# Thermal number fluctuations and the small-$q$ structure factor of the ideal Fermi gas

For a uniform ideal Fermi gas in $d$ dimensions, at temperature $T>0$ and in contact with a particle reservoir, four quantities coincide:

$$\frac{\operatorname{Var}N}{\langle N\rangle}=\lim_{q\to0}S_0(q,T)=nk_BT\kappa_T=\frac{\mathrm{Li}_{d/2-1}(-z)}{\mathrm{Li}_{d/2}(-z)}.\tag{1}$$

The common value tends to $(d/2)\,T/T_F$ in the degenerate gas and to 1 in the classical gas. We first solve a model of one mode and a model of two sites. We then build the gas from these pieces and evaluate it for a lithium-6 cloud imaged in subvolumes.

## Premises and conventions

The fermions do not interact and occupy a single spin state. They live in a periodic box of volume $V$, and $a_k^\dagger$ creates a particle in the plane wave of wave vector $k$ and energy $\varepsilon_k=\varepsilon_{-k}$. The lowest level has zero energy.

Averages are grand canonical, with chemical potential $\mu$, $\beta=1/k_BT$, fugacity $z=e^{\beta\mu}$ and partition function $Z$. The occupation $\nu_k=a_k^\dagger a_k$ has the mean

$$f_k=\frac{1}{z^{-1}e^{\beta\varepsilon_k}+1}.$$

The density is $n=\langle N\rangle/V$ and the pressure is $P=k_BT\ln Z/V$. Since $\partial P/\partial\mu=n$, the isothermal compressibility is

$$\kappa_T=\frac1n\left(\frac{\partial n}{\partial P}\right)_T=\frac1{n^2}\left(\frac{\partial n}{\partial\mu}\right)_T.$$

The Fourier components of the density and the static structure factor are

$$\rho_q=\sum_k a_k^\dagger a_{k+q},\qquad S_0(q)=\frac{\langle\rho_q^\dagger\rho_q\rangle-|\langle\rho_q\rangle|^2}{\langle N\rangle}.$$

The subscript on $S_0$ marks the absence of interactions, and we drop the argument $T$. Because $\rho_0=N$, the definition gives $S_0(0)=\operatorname{Var}N/\langle N\rangle$. That the limit $q\to0$ reaches this value is a separate statement, proved below.

For $s>0$ the polylogarithm is defined by the integral in Eq. (2), and lower orders follow from the derivative rule:

$$-\mathrm{Li}_s(-z)=\frac1{\Gamma(s)}\int_0^\infty\frac{t^{s-1}\,dt}{z^{-1}e^t+1},\qquad z\frac{d}{dz}\mathrm{Li}_s(-z)=\mathrm{Li}_{s-1}(-z).\tag{2}$$

## One mode

A single mode of zero energy is empty with weight 1 or filled with weight $z$. Its mean occupation is $f=z/(1+z)$. The Pauli principle gives $N^2=N$, so $\operatorname{Var}N=f(1-f)$.

Equation (2) gives $-\mathrm{Li}_1(-z)=\ln(1+z)$. Applying the derivative rule twice gives $-\mathrm{Li}_0(-z)=f$ and $-\mathrm{Li}_{-1}(-z)=f(1-f)$. Hence

$$\frac{\operatorname{Var}N}{\langle N\rangle}=1-f=\frac1{1+z}=\frac{\mathrm{Li}_{-1}(-z)}{\mathrm{Li}_0(-z)}.$$

This is the polylogarithm ratio of Eq. (1) with $d=0$. A nearly empty mode has the Poisson value 1, and the variance of a nearly full mode tends to zero. One mode has neither a nonzero wave vector nor a subvolume, so the smallest model with these features has two.

## Two sites

### States and weights

Take two sites $A$ and $B$, a distance $b$ apart on a ring of length $V=2b$, with annihilation operators $c_A$ and $c_B$. The allowed wave vectors are 0 and $Q=\pi/b$. Their modes, labelled 0 and 1, and the Hamiltonian are

$$a_0=\frac{c_A+c_B}{\sqrt2},\qquad a_1=\frac{c_A-c_B}{\sqrt2},\qquad H=\Delta\,a_1^\dagger a_1,$$

with a level spacing $\Delta>0$. In terms of the site occupations $N_A$ and $N_B$, the two density components are

$$\rho_0=N_A+N_B=\nu_0+\nu_1,\qquad \rho_Q=N_A-N_B=a_0^\dagger a_1+a_1^\dagger a_0.$$

The operator $\rho_Q$ moves a particle from one mode to the other. It annihilates the empty and the doubly occupied state, and $\rho_Q^2=\nu_0(1-\nu_1)+\nu_1(1-\nu_0)$. With $u=e^{-\beta\Delta}$, the four states are:

| $(\nu_0,\nu_1)$ | $N$ | Energy | Weight | $\rho_Q^2$ |
|---|---|---|---|---|
| (0, 0) | 0 | 0 | $1$ | 0 |
| (1, 0) | 1 | 0 | $z$ | 1 |
| (0, 1) | 1 | $\Delta$ | $zu$ | 1 |
| (1, 1) | 2 | $\Delta$ | $z^2u$ | 0 |

The weights sum to $Z=(1+z)(1+zu)$. Since $Z$ factorises, the two occupations are independent, with means $f_0=z/(1+z)$ and $f_1=zu/(1+zu)$.

### Variance and compressibility

Variances of independent variables add. Each mode also obeys $k_BT\,\partial f/\partial\mu=z\,\partial f/\partial z=f(1-f)$. Therefore

$$\operatorname{Var}N=f_0(1-f_0)+f_1(1-f_1)=k_BT\,\frac{\partial\langle N\rangle}{\partial\mu}.$$

Dividing by $\langle N\rangle=f_0+f_1$ gives

$$S_0(0)=\frac{f_0(1-f_0)+f_1(1-f_1)}{f_0+f_1}=nk_BT\kappa_T.\tag{3}$$

### The nonzero wave vector

The operator $\rho_Q$ has no diagonal elements in the four states, so $\langle\rho_Q\rangle=0$. The last column of the table gives

$$S_0(Q)=\frac{f_0(1-f_1)+f_1(1-f_0)}{f_0+f_1}.\tag{4}$$

We need the numerator in two other forms. Subtracting the variance from it leaves a square:

$$f_0(1-f_1)+f_1(1-f_0)=f_0(1-f_0)+f_1(1-f_1)+(f_0-f_1)^2.\tag{5}$$

Its two terms have the ratio $f_1(1-f_0)/[f_0(1-f_1)]=e^{-\beta\Delta}$ and the difference $f_0-f_1$. Their sum is thus

$$f_0(1-f_1)+f_1(1-f_0)=(f_0-f_1)\coth\frac{\beta\Delta}{2}.\tag{6}$$

Equations (5) and (6) hold for any two fermion modes at a common $\mu$ and $T$, with $\Delta$ their energy difference.

### One site as a subvolume

Counting the particles on site $A$ measures $N_A=(N+\rho_Q)/2$. The cross term $\langle N\rho_Q\rangle$ vanishes because $N$ is diagonal and $\rho_Q$ has no diagonal elements. With $\langle N_A\rangle=\langle N\rangle/2$,

$$\frac{\operatorname{Var}N_A}{\langle N_A\rangle}=\frac{S_0(0)+S_0(Q)}{2}=1-\langle N_A\rangle.\tag{7}$$

The subvolume therefore measures an average of $S_0$ over wave vectors. By Eq. (5) this average exceeds $nk_BT\kappa_T$.

### Half filling, with numbers

Setting $\langle N\rangle=1$ requires $f_1=1-f_0$, and so $\mu=\Delta/2$ at every temperature. We take this as the Fermi energy $E_F=k_BT_F$ of the model and write $\theta=T/T_F$. The four weights become $1$, $e^{1/\theta}$, $e^{-1/\theta}$ and $1$, which gives

$$S_0(0)=\frac1{1+\cosh(1/\theta)},\qquad S_0(Q)=1-S_0(0).\tag{8}$$

At $\theta$ = 0.2, the state (1, 0) has probability 0.9867 and the state (0, 1) has probability 4.48 × 10⁻⁵. The empty and the doubly occupied state each have probability 0.00665. These last two change $N$ by one unit each, and together they give $S_0(0)$ = 0.0133. The other component is $S_0(Q)$ = 0.987.

The ratio for one site is $1/2$ at every temperature. At $T=0$ the total number is sharp, yet the particle in mode 0 is found on either site with equal probability. A subvolume thus has quantum fluctuations that survive when the thermal ones have vanished.

## From two modes to the gas

### Any set of plane waves

For any number of modes $Z$ still factorises. The steps leading to Eq. (3) give

$$S_0(0)=\frac{\sum_kf_k(1-f_k)}{\langle N\rangle}=z\frac{\partial\ln\langle N\rangle}{\partial z}=nk_BT\kappa_T.\tag{9}$$

For $q\ne0$, a term of $\rho_q^\dagger\rho_q$ contributes to the average if it returns the displaced particle to its original mode. This gives $\sum_kf_{k+q}(1-f_k)$. The substitution $k\to-k-q$ exchanges the two occupations, so

$$S_0(q)=\frac1{2\langle N\rangle}\sum_k\left[f_k(1-f_{k+q})+f_{k+q}(1-f_k)\right].\tag{10}$$

Each bracket is the numerator of Eq. (4) for a pair of modes with spacing $\Delta_k=\varepsilon_{k+q}-\varepsilon_k$. Inserting Eq. (5) gives

$$S_0(q)-S_0(0)=\frac1{2\langle N\rangle}\sum_k(f_k-f_{k+q})^2.\tag{11}$$

### The continuum and the limit of small $q$

Now take $\varepsilon_k=\hbar^2k^2/2m$ and let $V\to\infty$ at fixed $n$. The Fermi wave number $k_F$ is the radius of the filled sphere at $T=0$. It defines $E_F=k_BT_F=\hbar^2k_F^2/2m$ and $v_F=\hbar k_F/m$. We keep $\theta=T/T_F$ and set $x=q/k_F$.

Write $f_{k+q}-f_k=\int_0^1 q\cdot\nabla f_{k+tq}\,dt$ in Eq. (11). The Cauchy–Schwarz inequality bounds the square of this integral by the integral of the square. Integrating over $k$, with $p=|k|/k_F$ and $f=1/(z^{-1}e^{p^2/\theta}+1)$, gives

$$0\le S_0(q)-S_0(0)\le Cx^2,\qquad C=\frac2{\theta^2}\int_0^\infty p^{d+1}f^2(1-f)^2\,dp.\tag{12}$$

The constant $C$ is finite for $T>0$, which proves that $S_0(q)\to S_0(0)$. Expanding Eq. (11) in $q$ shows that $Cx^2$ is also the leading term of the difference.

The sum for $\langle N\rangle$ becomes the integral in Eq. (2):

$$n=-\frac{\mathrm{Li}_{d/2}(-z)}{\lambda^d},\qquad\lambda=\sqrt{\frac{2\pi\hbar^2}{mk_BT}}.$$

The thermal wavelength $\lambda$ does not depend on $z$. Equation (9) and the derivative rule then give the polylogarithm ratio, which completes Eq. (1). Equating $n$ to the density of the filled Fermi sphere fixes the fugacity:

$$-\mathrm{Li}_{d/2}(-z)=\frac{\theta^{-d/2}}{\Gamma(1+d/2)}.\tag{13}$$

For $d=2$ this reads $\ln(1+z)=1/\theta$, and Eq. (1) takes the closed form $S_0(0)=\theta\,(1-e^{-1/\theta})$.

### Classical and degenerate limits

For $\theta\gg1$, Eq. (13) gives $z\ll1$. The series $-\mathrm{Li}_s(-z)=z-z^2/2^s+\dots$ then yields

$$S_0(0)=1-\frac{z}{2^{d/2}}+O(z^2).$$

For $\theta\ll1$ we use the Sommerfeld expansion in $\eta=\ln z$,

$$-\mathrm{Li}_s(-z)=\frac{\eta^s}{\Gamma(s+1)}\left[1+\frac{\pi^2s(s-1)}{6\eta^2}+\dots\right].$$

With $s=d/2$, the ratio in Eq. (1) is $(s/\eta)[1-\pi^2(s-1)/3\eta^2+\dots]$. Equation (13) gives $\eta=\theta^{-1}[1-\pi^2(s-1)\theta^2/6+\dots]$. Combining the two,

$$S_0(0)=\frac d2\,\theta\left[1-\frac{\pi^2(d-2)}{12}\,\theta^2+\dots\right].\tag{14}$$

The leading term follows from the one-mode variance as well. The function $f(1-f)$ is a peak at $\varepsilon=\mu$ with area $\int f(1-f)\,d\varepsilon=k_BT$. The density of states per volume at the Fermi energy is $g=dn/2E_F$. Hence $\operatorname{Var}N=Vgk_BT=\langle N\rangle(d/2)\theta$.

### The model and the gas compared

The table lists $S_0(0)$ from Eq. (8) for the half-filled model and from Eqs. (1) and (13) for the gas.

| $T/T_F$ | Two sites | Gas, $d=2$ | Gas, $d=3$ |
|---|---|---|---|
| 0.1 | 9.08 × 10⁻⁵ | 0.100 | 0.149 |
| 0.2 | 0.0133 | 0.199 | 0.288 |
| 1 | 0.393 | 0.632 | 0.793 |
| 5 | 0.495 | 0.906 | 0.977 |

Every entry equals $nk_BT\kappa_T$ for its system, and the spectrum sets the temperature dependence. The two-site model has no level at $\mu$, so at low temperature Eq. (8) falls as $2e^{-1/\theta}$ where the gas is linear in $\theta$. At high temperature its two modes stay half filled, and the ratio tends to $1/2$. The model reaches the classical value 1 when it is diluted, since $z\to0$ sends $f_0$ and $f_1$ to zero in Eq. (3).

## The return of the linear law

Inserting the second two-mode identity, Eq. (6), into Eq. (10) gives

$$S_0(q)=\frac1{2n}\int\frac{d^dk}{(2\pi)^d}\,(f_k-f_{k+q})\coth\frac{\beta\Delta_k}{2}.\tag{15}$$

Let $\theta\to0$ and $x\to0$ at a fixed value of

$$y=\frac{\hbar v_Fq}{2k_BT}=\frac x\theta.$$

As a function of energy, $(f_k-f_{k+q})/\Delta_k$ is then a peak of unit area whose width is small compared with $E_F$. It can be replaced by $\delta(\varepsilon_k-E_F)$. On the Fermi surface $\Delta_k=\hbar v_Fq\,c$, where $c$ is the cosine of the angle between $k$ and $q$. Using $g=dn/2E_F$ and a bar for the average over directions,

$$S_0(q)\simeq\frac d2\,\theta\;\overline{yc\coth(yc)}.\tag{16}$$

For $y\ll1$ the average tends to 1, and the thermal value $(d/2)\theta$ is recovered. For $y\gg1$ it tends to $y\,\overline{|c|}$, and the temperature cancels:

$$S_0(q)\simeq\frac d2\,\overline{|c|}\;\frac q{k_F},\qquad k_BT\ll\hbar v_Fq\ll E_F.\tag{17}$$

In one, two and three dimensions $\overline{|c|}$ is $1$, $2/\pi$ and $1/2$. The slopes are therefore $1/2$, $2/\pi$ and $3/4$.

For $d=3$ the cosine is uniformly distributed. Equation (16) becomes $S_0\simeq\tfrac32\theta\,G(y)$, with

$$G(y)=\int_0^1yc\coth(yc)\,dc=\frac y2+\ln(1-e^{-2y})+\frac{\pi^2/6-\mathrm{Li}_2(e^{-2y})}{2y}.$$

This function starts as $1+y^2/9$ and approaches $y/2+\pi^2/(12y)$ at large $y$.

To treat arbitrary $\theta$ and $x$ in three dimensions, integrate Eq. (15) over the two components of $k$ perpendicular to $q$. With $n=k_F^3/6\pi^2$, and with $p$ now the parallel component of $(k+q/2)/k_F$,

$$S_0(q)=\frac{3\theta}4\int_0^\infty\ln\!\left[\frac{1+ze^{-(p-x/2)^2/\theta}}{1+ze^{-(p+x/2)^2/\theta}}\right]\coth\frac{px}\theta\,dp.\tag{18}$$

## A lithium-6 cloud imaged in subvolumes

### Scales and structure factor

We model the cloud as a uniform three-dimensional ideal gas in one spin state, with atomic mass 6.015 amu and $T/T_F$ = 0.2. The density is an assumed 10¹² cm⁻³, and the lengths, temperatures and atom numbers below belong to this model. The Fermi wave number is 3.90 µm⁻¹, so $T_F$ = 613 nK and $T$ = 123 nK. The crossover $y=1$ lies at $1/q=\hbar v_F/2k_BT$ = 1.28 µm.

Equation (13) gives $\ln z$ = 4.82, and Eq. (1) gives

$\operatorname{Var}N/\langle N\rangle$ = 0.288.

The leading degenerate term $\tfrac32\theta$ = 0.300 is higher by 4.1 percent. With the $\theta^2$ correction, Eq. (14) gives 0.290. At nonzero wave vector the values are:

| $q/k_F$ | $y$ | Full integral, Eq. (18) | $\tfrac32\theta\,G(y)$ | Linear law $3q/4k_F$ |
|---|---|---|---|---|
| 0.05 | 0.250 | 0.290 | 0.302 | 0.0375 |
| 0.2 | 1 | 0.319 | 0.332 | 0.150 |
| 0.5 | 2.50 | 0.447 | 0.471 | 0.375 |
| 1 | 5 | 0.710 | 0.799 | 0.750 |

In the first row the full integral is within 1 percent of $S_0(0)$. In the third row it is still 1.19 times the linear law, although $q$ is already half of $k_F$. The two conditions of Eq. (17) require $\theta\ll x\ll1$, a range that widens on cooling. For $\theta$ = 0.02 and $x$ = 0.2, the full integral is 1.01 times the linear law.

The full integral levels off at $nk_BT\kappa_T$ = 0.288 as $q\to0$, where the linear law falls to zero. The plot shows both against $q/k_F$ for the cloud at $\theta$ = 0.2, together with the upper bound of Eq. (12), which follows the full integral closely up to about $y=1$. The form $\tfrac32\theta\,G(y)$ reproduces the shape of the crossover but lies above the full integral, by 4.0 percent at $q/k_F$ = 0.05 and by 13 percent at $q=k_F$.

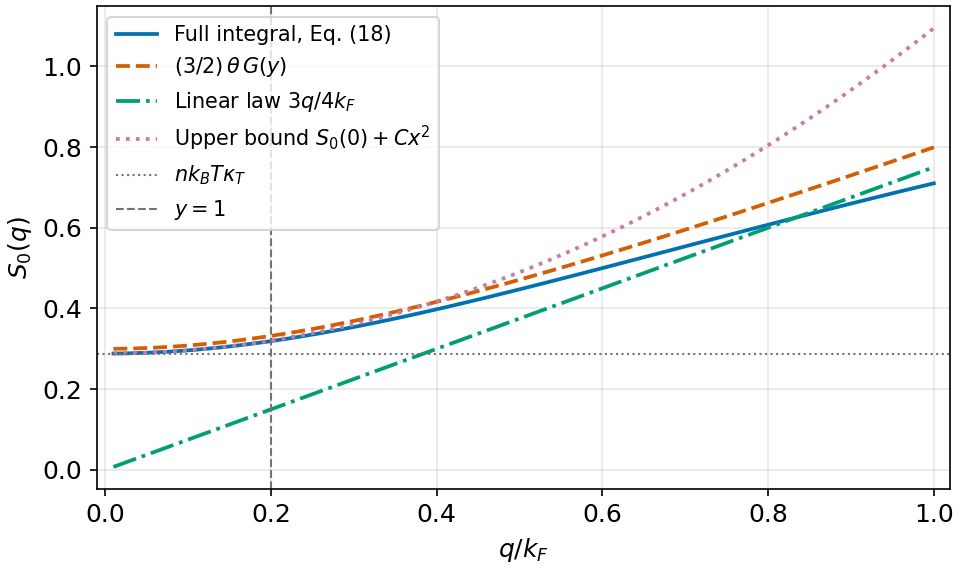

### What a column of the image measures

Let the image count atoms along a line of sight of length $L$, with periodic boundaries in that direction. Each atom has the weight $w=e^{-r_\perp^2/2\sigma^2}$, where $r_\perp$ is its distance from the column axis. The gas extends far beyond $\sigma$, and the counting is taken to be free of detection noise.

The weighted count $N_w$ is a linear combination of the $\rho_q$ with $q$ in the image plane. Translation invariance removes the cross terms between different wave vectors, so the analogue of Eq. (7) is

$$\operatorname{Var}N_w=nL\int\frac{d^2q}{(2\pi)^2}\,|\tilde w(q)|^2S_0(q),\qquad\tilde w(q)=2\pi\sigma^2e^{-q^2\sigma^2/2}.$$

The mean count is $\langle N_w\rangle=2\pi\sigma^2nL$. Uncorrelated atoms, for which $S_0=1$, have the variance $\pi\sigma^2nL=\langle N_w\rangle/2$. Dividing by this reference defines the noise ratio

$$R=\frac{2\operatorname{Var}N_w}{\langle N_w\rangle}=\int_0^\infty2\sigma^2q\,e^{-q^2\sigma^2}S_0(q)\,dq.$$

The weight in this integral is normalised and has the moments $\overline q=\sqrt\pi/2\sigma$ and $\overline{q^2}=1/\sigma^2$. At $T=0$ and $k_F\sigma\gg1$, the linear law gives $R\simeq3\sqrt\pi/(8k_F\sigma)$. This is the counterpart of the quantum fluctuations on one site of the two-site model. At $T>0$, Eq. (12) gives

$$nk_BT\kappa_T\le R\le nk_BT\kappa_T+\frac{C}{(k_F\sigma)^2}.\tag{19}$$

For the cloud $C$ = 0.806, and the bounds are:

| $\sigma$ (µm) | $k_F\sigma$ | Upper bound on $R$ | Bound on the excess over $nk_BT\kappa_T$ (percent) |
|---|---|---|---|
| 1 | 3.90 | 0.341 | 18 |
| 2 | 7.80 | 0.302 | 4.6 |
| 5 | 19.5 | 0.290 | 0.74 |

For $\sigma$ = 5 µm and an assumed depth $L$ = 100 µm, the mean count is 1.57 × 10⁴. Its standard deviation lies between 47.6 and 47.8, against 88.6 for uncorrelated atoms. By Eq. (19), a column with $\sigma$ of at least 4.29 µm returns the thermodynamic value $nk_BT\kappa_T$ = 0.288 to within 1 percent.